\section*{Barrier-sum rule for an n-contact and a p-contact}

Two metals with work functions $W_1$ and $W_2$ contact the same semiconductor of band gap $E_g$. Metal 1 serves the n-type region and metal 2 the p-type region. If both contacts obey one linear pinning law with slope $S$, the two barriers add up to
\begin{equation}
\phi_{n,1}+\phi_{p,2}=E_g-S\,(W_2-W_1). \label{eq:rule}
\end{equation}
A metallic silicide counts as a metal here, so a dual-silicide pair is covered by the same premises. This page derives the rule from a model with a single variable per contact, the number of electrons transferred across the interface.

\subsection*{Conventions}

Energies are electron energies, and $e>0$ is the elementary charge. At the interface, with band edges $E_C$ and $E_V$ and Fermi level $E_F$, the barriers are
\begin{equation}
\phi_n=E_C-E_F,\qquad \phi_p=E_F-E_V,\qquad \phi_n+\phi_p=E_g. \label{eq:complement}
\end{equation}
The last equation concerns one metal: its n-barrier and its p-barrier fill the gap. Image-force lowering is not included in either barrier. Each contact is in equilibrium at zero bias.

\subsection*{The model: two charged sheets}

A contact consists of a metal surface and a semiconductor surface, separated by a layer of thickness $d$ and relative permittivity $\kappa$. The semiconductor has electron affinity $\chi$. Its surface carries interface states with a constant density $D$ per energy and area throughout the gap.

The states are filled up to $E_F$. They are neutral when filled up to the charge neutrality level, which lies $W_0$ below the local vacuum level of the semiconductor. The conduction band edge lies $\chi$ below that vacuum level, so the neutrality level lies $W_0-\chi$ below $E_C$.

Let $n$ be the number of electrons per area that have moved from the metal into the interface states. A negative $n$ means transfer into the metal. The space charge of the semiconductor is set to zero, so the sheets carry the charges $+en$ and $-en$ per area. Two relations connect $n$ and $\phi_n$.

\textbf{Filling.} The Fermi level lies $(W_0-\chi)-\phi_n$ above the neutrality level. Hence
\begin{equation}
n=D\,\bigl[(W_0-\chi)-\phi_n\bigr]. \label{eq:fill}
\end{equation}

\textbf{Electrostatics.} The field in the layer has magnitude $en/(\varepsilon_0\kappa)$ for $n>0$. An electron has the higher energy at the negative sheet, so the vacuum level rises from the metal to the semiconductor by
\begin{equation}
Un,\qquad U=\frac{e^2d}{\varepsilon_0\kappa}. \label{eq:U}
\end{equation}
The vacuum level is $E_F+W$ at the metal and $E_F+\phi_n+\chi$ at the semiconductor. Their difference gives
\begin{equation}
\phi_n=W-\chi+Un. \label{eq:drop}
\end{equation}

\subsection*{One contact in closed form}

Inserting \eqref{eq:fill} into \eqref{eq:drop} leaves one linear equation,
\begin{equation}
(1+UD)\,\phi_n=W-\chi+UD\,(W_0-\chi).
\end{equation}
Writing $W-\chi=(W-W_0)+(W_0-\chi)$ and dividing by $1+UD$ yields
\begin{equation}
\phi_n=(W_0-\chi)+S\,(W-W_0),\qquad S=\frac{1}{1+UD}. \label{eq:pinning}
\end{equation}
This is a linear pinning law. The transferred density follows from \eqref{eq:fill}:
\begin{equation}
n=-DS\,(W-W_0). \label{eq:n}
\end{equation}
A metal with $W<W_0$ gives electrons to the interface states, and a metal with $W>W_0$ takes electrons from them.

The same solution follows from an energy. After a transfer $n$, the neutrality level lies $W-W_0+Un$ above $E_F$, and the highest filled interface state lies a further $n/D$ higher. Integrating the cost of each added electron gives the energy per area
\begin{equation}
G(n)=(W-W_0)\,n+\frac12\left(U+\frac1D\right)n^2. \label{eq:G}
\end{equation}
The term $Un^2/2$ is the field energy stored in the layer, and $n^2/(2D)$ is the cost of filling states above the neutrality level. The coefficient of $n^2$ is positive, so $G$ has one minimum. Setting $dG/dn=0$ reproduces \eqref{eq:n}. Each contact is thus a single displaced quadratic mode.

\subsection*{Two contacts}

Let both contacts share $\chi$, $E_g$, $W_0$, $D$, $d$ and $\kappa$. Equation \eqref{eq:pinning} gives the n-barrier to metal 1,
\begin{equation}
\phi_{n,1}=(W_0-\chi)+S\,(W_1-W_0).
\end{equation}
Equations \eqref{eq:complement} and \eqref{eq:pinning} give the p-barrier to metal 2,
\begin{equation}
\phi_{p,2}=E_g-(W_0-\chi)-S\,(W_2-W_0).
\end{equation}
In the sum, $W_0-\chi$ cancels, and so does $SW_0$. What remains is \eqref{eq:rule}.

Exchanging the two metals changes the sign of the work-function term:
\begin{equation}
\phi_{n,2}+\phi_{p,1}=E_g+S\,(W_2-W_1).
\end{equation}
For $W_2>W_1$ the lower sum therefore belongs to the assignment with the low-work-function metal on the n-type region. The two assignments differ by $2S(W_2-W_1)$.

\subsection*{Numbers: aluminium and gold on GaAs}

Aluminium is metal 1 and gold is metal 2. The compiled values are $W_1=4.31$ eV for Al(100) (Tran 2019), $W_2=5.33$ eV for Au(111) (Patra 2017) and $E_g=1.42$ eV for GaAs at 300 K (Wing 2021). The work-function difference is 1.02 eV.

The interface parameters are assumed: $\chi=4.0$ eV, $W_0=4.9$ eV, $d=0.5$ nm and $\kappa=2$. They give $U=4.52$ eV\,nm$^2$. Two assumed densities of interface states are compared, $D=1.0$ eV$^{-1}$\,nm$^{-2}$ in case A and $D=0.1$ eV$^{-1}$\,nm$^{-2}$ in case B. The resulting barriers belong to this model and are not measured barriers of the real contacts.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Case A & Case B \\
\hline
$S$ & 0.181 & 0.689 \\
$n$ at Al (nm$^{-2}$) & $0.107$ & $0.041$ \\
$n$ at Au (nm$^{-2}$) & $-0.078$ & $-0.030$ \\
$\phi_{n,1}$, Al (eV) & 0.793 & 0.494 \\
$\phi_{p,2}$, Au (eV) & 0.442 & 0.224 \\
$\phi_{n,1}+\phi_{p,2}$ (eV) & 1.235 & 0.718 \\
$E_g-S(W_2-W_1)$ (eV) & 1.235 & 0.718 \\
\hline
\end{tabular}
\end{center}

The last two rows agree in each case. In both cases the Fermi level lies inside the gap at both contacts, as the constant density of states requires. Reducing $D$ from case A to case B raises $S$ and lowers the sum by 0.518 eV, with the same two metals.

\subsection*{Comparison with the general statement}

The two sheets are one way to obtain a linear law. For the general statement, let $\phi_n(W)$ be any function that gives the n-barrier for both metals on the given semiconductor. Equation \eqref{eq:complement} alone then yields
\begin{equation}
\phi_{n,1}+\phi_{p,2}=E_g-\bigl[\phi_n(W_2)-\phi_n(W_1)\bigr]. \label{eq:general}
\end{equation}
For $W_1\neq W_2$ the bracket equals $\bar S\,(W_2-W_1)$, where
\begin{equation}
\bar S=\frac{\phi_n(W_2)-\phi_n(W_1)}{W_2-W_1}
\end{equation}
is the mean slope between the two work functions. A linear law has the same mean slope for every pair, $\bar S=S$, and \eqref{eq:general} becomes \eqref{eq:rule}. In the model the line is straight because $D$ is constant and the electrostatic step is proportional to $n$.

Both metals must lie on the same line. Suppose that the contacts share $\chi$ and $W_0$ but have different slopes $S_1$ and $S_2$. Then
\begin{equation}
\phi_{n,1}+\phi_{p,2}=E_g+S_1(W_1-W_0)-S_2(W_2-W_0), \label{eq:mixed}
\end{equation}
and $W_0$ no longer cancels. With the aluminium contact of case A and the gold contact of case B, the sum is 1.017 eV. It lies between the sums of the two uniform cases. Setting $S_1=S_2$ in \eqref{eq:mixed} restores the rule.

\subsection*{What changes the sum and what shifts it}

For a given semiconductor and metal pair with $W_2>W_1$, the model can lower the sum only through a larger $S$, which means a smaller product $UD$. Two limits bound the result:
\begin{equation}
D\to\infty:\ \phi_{n,1}+\phi_{p,2}\to E_g,\qquad
D\to0:\ \phi_{n,1}+\phi_{p,2}\to E_g-(W_2-W_1).
\end{equation}
For the aluminium and gold inputs the second limit is 0.40 eV.

The plot below shows the barrier sum for aluminium on the n-type region and gold on the p-type region against $D$, with $U$ fixed at 4.52 eV\,nm$^2$. The sum rises from the plateau at the lower limit towards $E_g$, and cases A and B both lie in the transition between the two limits.

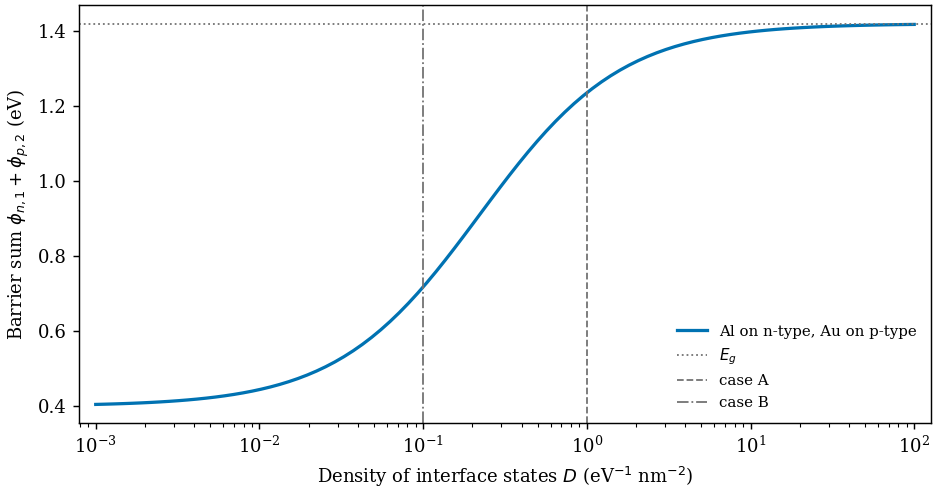

Moving the neutrality level acts differently. At fixed $\chi$, $E_g$ and $S$,
\begin{equation}
\frac{\partial\phi_{n,1}}{\partial W_0}=1-S,\qquad
\frac{\partial\phi_{p,2}}{\partial W_0}=-(1-S).
\end{equation}
One barrier gains what the other loses. A shift of $W_0$ common to both contacts therefore redistributes the sum without reducing it.

The sum also limits the worse contact. Two numbers cannot both be smaller than half their sum, so
\begin{equation}
\max(\phi_{n,1},\phi_{p,2})\ \ge\ \tfrac12\bigl[E_g-S(W_2-W_1)\bigr]. \label{eq:max}
\end{equation}
In case A the bound is 0.618 eV.

\subsection*{Exercises with solutions}

\textbf{1. Reaching a target sum.} Keep $U$ and the two metals. Which density $D$ brings the sum to 0.9 eV?

\textit{Solution.} Solving \eqref{eq:rule} for the slope gives
\begin{equation}
S=\frac{E_g-(\phi_{n,1}+\phi_{p,2})}{W_2-W_1},
\end{equation}
which is 0.510. From $S=1/(1+UD)$ follows $D=(1/S-1)/U$, which is 0.213 eV$^{-1}$\,nm$^{-2}$.

\textbf{2. Balancing the contacts.} In case A, keep $\chi$ and $S$ and choose $W_0$ so that $\phi_{n,1}=\phi_{p,2}$.

\textit{Solution.} Equating the two barrier formulas gives
\begin{equation}
W_0=\frac{\chi+\tfrac12E_g-\tfrac12S\,(W_1+W_2)}{1-S}.
\end{equation}
The value is 4.686 eV. Both barriers then equal 0.618 eV, which is the bound in \eqref{eq:max}. The sum has stayed at 1.235 eV.